# Square or rectangular wire: which carries more modes?

The levels of a particle in a square box come partly in pairs: swapping the two quantum numbers leaves the energy unchanged. A ballistic wire inherits this pattern. Each transverse level is the bottom edge of a mode, and each open mode adds $2q^2/h$ to the conductance, where $q$ is the electron charge.

Compare a 26 nm × 17 nm wire with a square one of equal area, 21.0 nm on a side. Both are modelled with hard walls, an effective mass of 0.064 electron masses and perfect transmission. The plot shows the square's mode count minus the rectangle's.

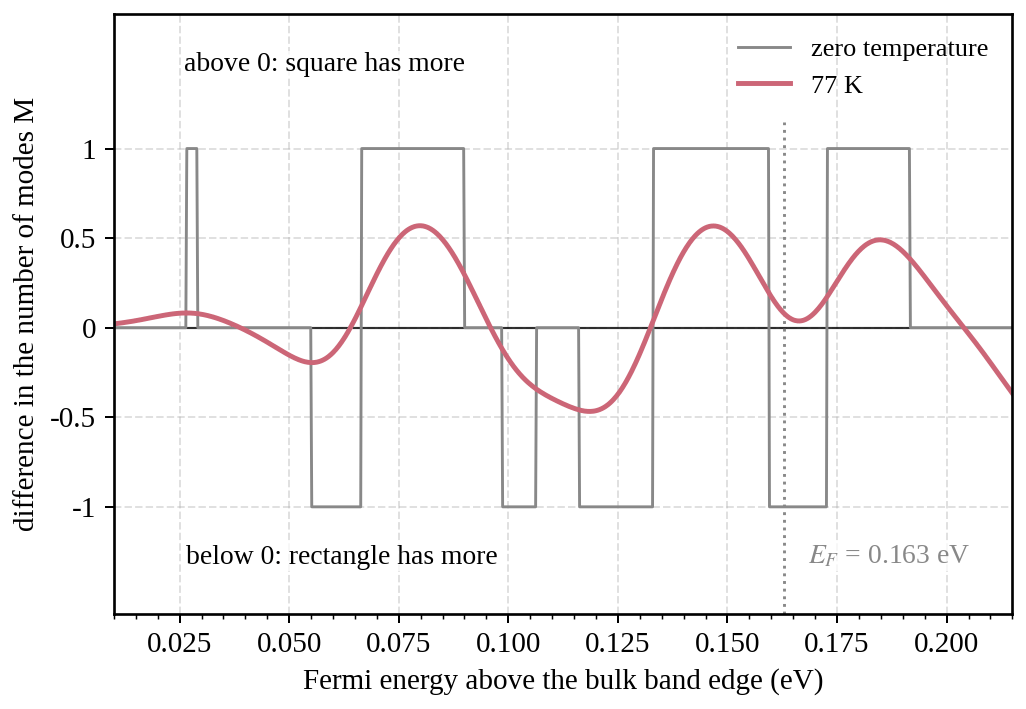

**What carries over.** Area sets the leading mode count, and hard walls cost modes in proportion to the perimeter. These wires have equal areas and nearly equal perimeters, 84 and 86 nm, so their counts stay close. Over this range, the grey zero-temperature line never leaves the band between −1 and 1.

**What changes is the timing.** Find the places where the grey line leaps from −1 straight to 1. There the square opens two modes at once. Its edges scale as $a^2+b^2$, with $a,b=1,2,\dots$, so the pairs (1,2), (1,3) and (2,3) lie in the ratio 5 : 10 : 13. Read the first leap as 0.0665 eV and the third should come at $0.0665\times 13/5 = 0.173$ eV, which you can check on the axis.

One leap goes the other way, just below 0.16 eV. Here the rectangle opens two modes almost together, without any symmetry to require it. With $a$ counted along the width $W$ and $b$ along the height $H$, its modes (4,1) and (3,2) coincide when

$$\frac{16-9}{W^2}=\frac{4-1}{H^2},\qquad \frac{W}{H}=\sqrt{7/3}=1.528.$$

This wire has $26/17=1.529$.

**Where each is best.** The square gains just after one of its pairs has opened; the rectangle gains while the square is still waiting for its next pair. At 0.08 eV the square leads at both temperatures, and at 0.12 eV the rectangle does.

Now follow the dotted line at the Fermi energy $E_F$ and note on which side of zero each curve lies. At 77 K a mode counts with the Fermi occupation at its edge, and the thermal energy is 6.6 meV:

- The rectangle's newest pair lies only about 3.5 meV below $E_F$. Each mode counts 0.63, so the rectangle loses $2\times0.37=0.74$.
- The square's next pair lies about 10 meV above $E_F$. Each mode already counts 0.186, so the square gains 0.37.

Together these shift the difference by 1.11, enough to overturn a deficit of one whole mode. Smaller thermal changes in the other modes take back about 0.03, leaving a lead of roughly 0.08.

So at this Fermi energy, choose the rectangle for a very cold wire. At 77 K the shapes are nearly equal, and a clear advantage for the square requires moving $E_F$ to one of the salmon curve's high maxima.

The run behind this took 0.57 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
